# Forman's theorem: margin comments on the order of $y$ and $y'$

### 1. Beside "$Mu(0)+Nu(T)=0$": conventions

Let $L=-d^2/dt^2+W(t)$ act on $0\le t\le T$, with $W$ real and continuous. The column $u=(y,y')^{\mathsf T}$ holds the value first and the derivative second. The equation $Ly=\lambda y$ then reads $u'=A_\lambda u$, and its fundamental matrix is defined by

$$Y_\lambda'=A_\lambda Y_\lambda,\qquad Y_\lambda(0)=I,\qquad A_\lambda=\begin{pmatrix}0&1\\ W-\lambda&0\end{pmatrix}.\tag{1}$$

Hence $u(t)=Y_\lambda(t)u(0)$. Since $A_\lambda$ is traceless, Liouville's formula gives $\det Y_\lambda=1$. The bare letter $Y$ means $Y_0(T)$.

Two constant $2\times2$ matrices specify two independent boundary conditions and a characteristic function:

$$Mu(0)+Nu(T)=0,\qquad \Delta(\lambda)=\det\left[M+NY_\lambda(T)\right].\tag{2}$$

The twisted conditions $u(T)=e^{i\theta}u(0)$, with $\theta$ real, are periodic at $\theta=0$ and antiperiodic at $\theta=\pi$. For them we set

$$M=-e^{i\theta}I,\qquad N=I,\qquad D_\theta=-e^{-i\theta}\det(M+NY).\tag{3}$$

### 2. Beside "thermal trace": the model

The Br₂ stretch is modelled as a harmonic oscillator, $H=p^2/2m+m\omega^2q^2/2$, with reduced mass $m$ and a displacement $q$ that ranges over the real line. Energy is counted from the potential minimum. At bath temperature $T_{\rm b}$ put $\beta=1/(k_{\rm B}T_{\rm b})$. The imaginary-time interval has length $T=\beta\hbar$, and $x=\omega T=\beta\hbar\omega$.

Paths carry the weight $e^{-S/\hbar}$, with $S=\frac m2\int_0^T(q'^2+\omega^2q^2)\,dt$. For periodic or antiperiodic paths, integration by parts leaves no boundary term, so $S=\frac m2\int_0^T qLq\,dt$ with $W=\omega^2$. With $\mathcal R$ the reflection $q\to-q$, the two kinds of path give

$$Z=\operatorname{Tr}e^{-\beta H}=D_0^{-1/2},\qquad Z_-=\operatorname{Tr}\left(\mathcal R\,e^{-\beta H}\right)=D_\pi^{-1/2}.\tag{4}$$

Comment 9 derives the normalisation of (4).

### 3. A wrong attempt

**This attempt is wrong, and so is its result.** A tilde marks the faulty quantities. Measure time in units of $1/\omega$, so that $L=-d^2/dt^2+1$ and the interval has length $x$.

**Line (a).** Periodic paths require $M=-I$ and $N=I$.

**Line (b).** The solutions of $Ly=0$ with initial data $(y,y')=(1,0)$ and $(0,1)$ are $y_1=\cosh t$ and $y_2=\sinh t$.

**Line (c).** Enter them as columns, with the derivative above the value, as in a phase-space pair $(p,q)$:

$$\tilde Y=\begin{pmatrix}y_1'(x)&y_2'(x)\\ y_1(x)&y_2(x)\end{pmatrix}=\begin{pmatrix}\sinh x&\cosh x\\ \cosh x&\sinh x\end{pmatrix}.$$

**Line (d).** Insert this matrix in (3):

$$\tilde D_0=-\left[(\sinh x-1)^2-\cosh^2x\right]=2\sinh x.$$

**Line (e).** Equation (4) then gives

$$\tilde Z=\frac{1}{\sqrt{2\sinh x}}\qquad\text{(wrong)}.\tag{5}$$

### 4. The symptom: half a state

As $x\to\infty$, $\tilde Z\,e^{x/2}\to1$. The wrong result thus has the correct zero-point energy $\hbar\omega/2$ and passes a check of the ground state. The next terms of the binomial series give it away:

$$\tilde Z=e^{-x/2}\left(1-e^{-2x}\right)^{-1/2}=e^{-x/2}\left(1+\tfrac12e^{-2x}+\tfrac38e^{-4x}+\dots\right).$$

In a trace over a discrete spectrum, the coefficient of each Boltzmann factor counts states and is a whole number. Here the level $3\hbar\omega/2$ is missing, and the level $5\hbar\omega/2$ holds half a state. No Hamiltonian has this trace.

Two further checks point to the matrix. First, repeating line (d) with a twist gives

$$\tilde D_\theta=2\sinh x-2i\sin\theta.$$

This makes $\tilde D_\pi=\tilde D_0$, and so $\tilde Z_-=\tilde Z$. But $Z-Z_-$ is twice the sum of the Boltzmann factors of the odd states, which is positive.

Second, in a general time unit the solutions are $y_1=\cosh\omega t$ and $y_2=\omega^{-1}\sinh\omega t$, and line (d) becomes

$$\tilde D_0=\left(\omega+\frac1\omega\right)\sinh\omega T.$$

A frequency has been added to a time. The choice $\omega=1$ concealed the mismatch.

### 5. The faulty line

The fault is in line (c). With the exchange matrix

$$P=\begin{pmatrix}0&1\\1&0\end{pmatrix},$$

that line builds $\tilde Y=PY$. This matrix takes initial data in the order $(y,y')$ and returns final data in the order $(y',y)$, whereas $N$ was written for $(y,y')$. Line (d) therefore evaluates the determinant for the conditions $-u(0)+Pu(T)=0$. In the units of the attempt these are

$$y'(T)=y(0),\qquad y(T)=y'(0),$$

which tie values to slopes and do not express periodicity.

Substitution in the differential equation does not expose the slip. For $\omega=1$ we have $A_0=P$, so $PY_0(t)$ solves the same equation as $Y_0(t)$. The initial condition in (1) does expose it: the faulty matrix starts at $P$ instead of $I$, and its determinant is $-1$.

The order $(y',y)$ is legitimate if all three matrices adopt it. They then become $MP$, $NP$ and $PYP$, and

$$\det(MP+NP\,PYP)=\det\left[(M+NY)P\right]=-\det(M+NY).$$

The sign cancels in a ratio of two such determinants.

### 6. The mended derivation: beside "the zeros are the eigenvalues"

Keep the order $(y,y')$ throughout. Inserting $u(T)=Y_\lambda(T)u(0)$ in (2) gives

$$\left[M+NY_\lambda(T)\right]u(0)=0.$$

A nonzero solution exists if and only if $\Delta(\lambda)=0$. We take as a premise that the conditions make $L$ self-adjoint. The eigenvalues $\lambda_n$ are then real, and by the multiplicity theorem for characteristic determinants the order of each zero equals the number of independent eigenfunctions.

To control the growth of $\Delta$, put $\lambda=-k^2$ and write the differential equation as a Volterra equation:

$$y(t)=y(0)\cosh kt+y'(0)\frac{\sinh kt}{k}+\int_0^t\frac{\sinh k(t-s)}{k}\,W(s)\,y(s)\,ds.\tag{6}$$

Its iteration converges for every complex $k$. Each term is an entire function of $\lambda$, and the sum grows at most exponentially in $|k|$. Thus $\Delta$ is entire, of order at most $1/2$. If zero is not an eigenvalue, Hadamard's factorisation theorem gives

$$\Delta(\lambda)=\Delta(0)\prod_n\left(1-\frac{\lambda}{\lambda_n}\right),\qquad \sum_n\frac1{|\lambda_n|}<\infty.\tag{7}$$

### 7. Beside "proportional to": why the constant does not contain $W$

For real $k\to\infty$, each iteration of (6) brings a factor of order $1/k$. Entry by entry, with relative corrections of that order,

$$Y_{-k^2}(T)\sim\frac{e^{kT}}2\begin{pmatrix}1&1/k\\ k&1\end{pmatrix}.$$

Let $B=\operatorname{adj}(M)\,N$, where $\operatorname{adj}$ denotes the adjugate. Expanding the $2\times2$ determinant and using $\det Y_\lambda=1$ gives

$$\Delta(\lambda)=\det M+\det N+\operatorname{tr}\left[B\,Y_\lambda(T)\right].$$

As a further premise, let $B$ belong to one of three classes:

| Class | Leading term of $\Delta(-k^2)$ | Example |
|---|---|---|
| $B_{12}\ne0$ | $B_{12}\,k\,e^{kT}/2$ | Neumann |
| $B_{12}=0$, $\operatorname{tr}B\ne0$ | $(\operatorname{tr}B)\,e^{kT}/2$ | twisted |
| $B_{21}\ne0$, other entries zero | $B_{21}\,e^{kT}/(2k)$ | Dirichlet |

In each class $\Delta(-k^2)$ is nonzero for large $k$, so the spectrum is bounded below and can be numbered in ascending order. None of the leading terms contains $W$. For two operators $L_a$ and $L_b$ with the same $M$, $N$ and $T$, the ratio $\Delta_a(-k^2)/\Delta_b(-k^2)$ therefore tends to 1.

If neither operator has a zero mode, (7) expresses this ratio as

$$\frac{\Delta_a(-k^2)}{\Delta_b(-k^2)}=\frac{\Delta_a(0)}{\Delta_b(0)}\;\prod_n\frac{\lambda_n^b}{\lambda_n^a}\;\prod_n\frac{\lambda_n^a+k^2}{\lambda_n^b+k^2}.$$

The min–max principle gives $|\lambda_n^a-\lambda_n^b|\le\max|W_a-W_b|$. Together with the convergent sum in (7), this makes both products converge, and the last one tends to 1 by dominated convergence. The limit $k\to\infty$ yields Forman's theorem under the stated premises:

$$\boxed{\;\frac{\det L_a}{\det L_b}\equiv\prod_n\frac{\lambda_n^a}{\lambda_n^b}=\frac{\det(M+NY_a)}{\det(M+NY_b)}\;}\tag{8}$$

Here $Y_a$ and $Y_b$ are the matrices $Y$ of the two operators. Multiplying $M$ and $N$ from the left by an invertible matrix $G$ leaves the conditions unchanged and multiplies both determinants on the right by $\det G$. The ratio thus does not depend on how the conditions are written.

### 8. Beside "$\operatorname{tr}Y-2\cos\theta$"

For a $2\times2$ matrix, $\det(Y-zI)=\det Y-z\operatorname{tr}Y+z^2$. With $z=e^{i\theta}$ and $\det Y=1$, definition (3) becomes

$$D_\theta=\operatorname{tr}Y-2\cos\theta.\tag{9}$$

The prefactor $-e^{-i\theta}$ in (3) does not contain $W$ and cancels in (8). The cosine arises as $z^{-1}+z$. With $\det\tilde Y=-1$ that sum turns into a difference, which explains the imaginary term in comment 4.

For $W=\omega^2$ the correctly ordered matrix is

$$Y=\begin{pmatrix}\cosh\omega T&\omega^{-1}\sinh\omega T\\ \omega\sinh\omega T&\cosh\omega T\end{pmatrix}.$$

Its trace is dimensionless, and $D_\theta=2\cosh\omega T-2\cos\theta$. In particular,

$$D_0=4\sinh^2\frac{\omega T}2,\qquad D_\pi=4\cosh^2\frac{\omega T}2.\tag{10}$$

The twisted eigenfunctions are $e^{i(2\pi n+\theta)t/T}$, with eigenvalues $\omega^2+(2\pi n+\theta)^2/T^2$. For two positive frequencies, (8) therefore states that

$$\prod_{n=-\infty}^{\infty}\frac{x_a^2+(2\pi n+\theta)^2}{x_b^2+(2\pi n+\theta)^2}=\frac{\cosh x_a-\cos\theta}{\cosh x_b-\cos\theta}.$$

A second form of the ordering slip replaces $Y$ by $PYP$ and leaves $M$ and $N$ unchanged. It preserves the trace, so (9) cannot reveal it. Dirichlet conditions can. They have

$$M=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad N=\begin{pmatrix}0&0\\1&0\end{pmatrix},$$

and give $\det(M+NY)=Y_{12}=\omega^{-1}\sinh\omega T$. With $PYP$ they give $Y_{21}=\omega\sinh\omega T$, which is off by a factor $\omega^2$.

### 9. Beside "$Z=D_0^{-1/2}$": the normalisation

The path measure does not depend on $\omega$. Each real mode contributes its eigenvalue to the power $-1/2$, so (8) gives $Z=c_+D_0^{-1/2}$ and $Z_-=c_-D_\pi^{-1/2}$, with constants independent of $\omega$.

The periodic problem has a zero mode at $\omega=0$, so we fix $c_+$ by a limit at constant $T$. As $\omega\to0$, the nonconstant modes give the free-particle factor $\sqrt{m/(2\pi\hbar T)}$ per unit length of the constant mode $q_0$. Hence

$$Z\sim\sqrt{\frac{m}{2\pi\hbar T}}\int_{-\infty}^{\infty}e^{-m\omega^2Tq_0^2/(2\hbar)}\,dq_0=\frac1{\omega T}.$$

Since $D_0\sim(\omega T)^2$, we find $c_+=1$. In the antiperiodic problem we can set $\omega=0$ directly and integrate the free kernel from $q$ to $-q$:

$$Z_-=\sqrt{\frac{m}{2\pi\hbar T}}\int_{-\infty}^{\infty}e^{-2mq^2/(\hbar T)}\,dq=\frac12.$$

There $D_\pi=4$, so $c_-=1$. This proves (4), and (10) gives

$$Z=\frac1{2\sinh(x/2)}=\sum_{v=0}^\infty e^{-(v+1/2)x},\qquad Z_-=\frac1{2\cosh(x/2)}=\sum_{v=0}^\infty(-1)^v e^{-(v+1/2)x}.\tag{11}$$

Each level now holds one state, of parity $(-1)^v$, and the symptom is gone.

### 10. The size of the error for the Br₂ model

The comparison is with (5), that is, with the slip made in the time unit $1/\omega$. The free energy is $F=-\beta^{-1}\ln Z$, the mean energy is $U=-\hbar\omega\,\partial_x\ln Z$, and the heat capacity is $C=k_{\rm B}x^2\,\partial_x^2\ln Z$. Equations (5) and (11) give

$$\frac{\tilde Z}{Z}=\sqrt{\tanh\frac x2},\qquad \tilde F-F=-\frac1{2\beta}\ln\tanh\frac x2,$$

$$U=\frac{\hbar\omega}2\coth\frac x2,\qquad \tilde U=\frac{\hbar\omega}2\coth x,$$

$$\frac C{k_{\rm B}}=\frac{x^2}{4\sinh^2(x/2)},\qquad \frac{\tilde C}{k_{\rm B}}=\frac{x^2}{2\sinh^2x}.$$

As $x\to0$, $U$ approaches the equipartition value $k_{\rm B}T_{\rm b}$, while $\tilde U$ approaches half of it.

Take an assumed vibrational wavenumber of 320 cm⁻¹, which corresponds to $\hbar\omega$ = 39.7 meV. The mass has dropped out of (11). The following values belong to the harmonic model with this assumed parameter.

| Quantity | 100 K | 300 K | 1000 K |
|---|---|---|---|
| $x$ | 4.60 | 1.53 | 0.460 |
| $Z$ | 0.1011 | 0.5918 | 2.153 |
| $\tilde Z$ (wrong) | 0.1001 | 0.4754 | 1.024 |
| $1-\tilde Z/Z$, in % | 0.996 | 19.7 | 52.4 |
| $\tilde F-F$, in meV | 0.0863 | 5.66 | 64.0 |
| $U$, in meV | 20.2 | 30.7 | 87.7 |
| $\tilde U$ (wrong), in meV | 19.8 | 21.8 | 46.1 |
| $C/k_{\rm B}$ | 0.217 | 0.825 | 0.983 |
| $\tilde C/k_{\rm B}$ (wrong) | 0.00425 | 0.241 | 0.466 |

At 300 K the slip makes the trace too small by 19.7 % and the free energy too high by 5.66 meV. Cooling reduces the relative error of the trace, because $\tanh(x/2)$ rises towards 1. It increases the relative error of the heat capacity, because

$$\frac{\tilde C}{C}=\frac1{2\cosh^2(x/2)}$$

lies below $1/2$ for $x>0$ and falls as $x$ grows. At 100 K the wrong trace is low by 0.996 %, while the wrong heat capacity is 1.96 % of the correct value.

Dividing each wrong quantity from (5) by its correct counterpart from (11) gives the three ratios plotted against $T_{\rm b}$, with the assumed wavenumber fixed at 320 cm⁻¹. On cooling, $\tilde Z/Z$ and $\tilde U/U$ tend to 1, so the slip passes a check of the ground state, while $\tilde C/C$ tends to zero because the level $3\hbar\omega/2$ is missing. Well above $\hbar\omega/k_{\rm B}$ = 460 K, where $x=1$, the ratios of the mean energy and the heat capacity both approach $1/2$, and that of the trace keeps falling.

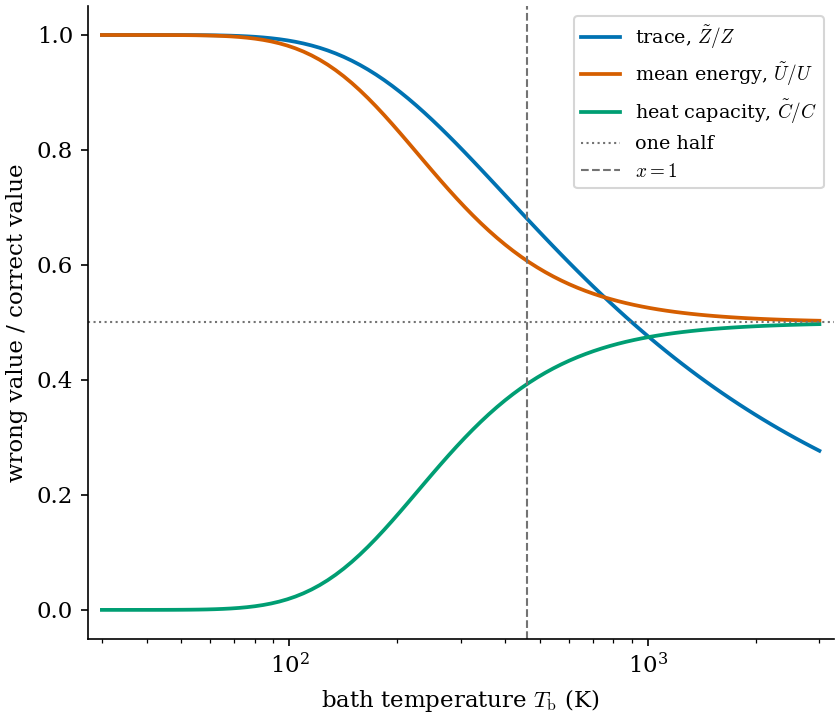

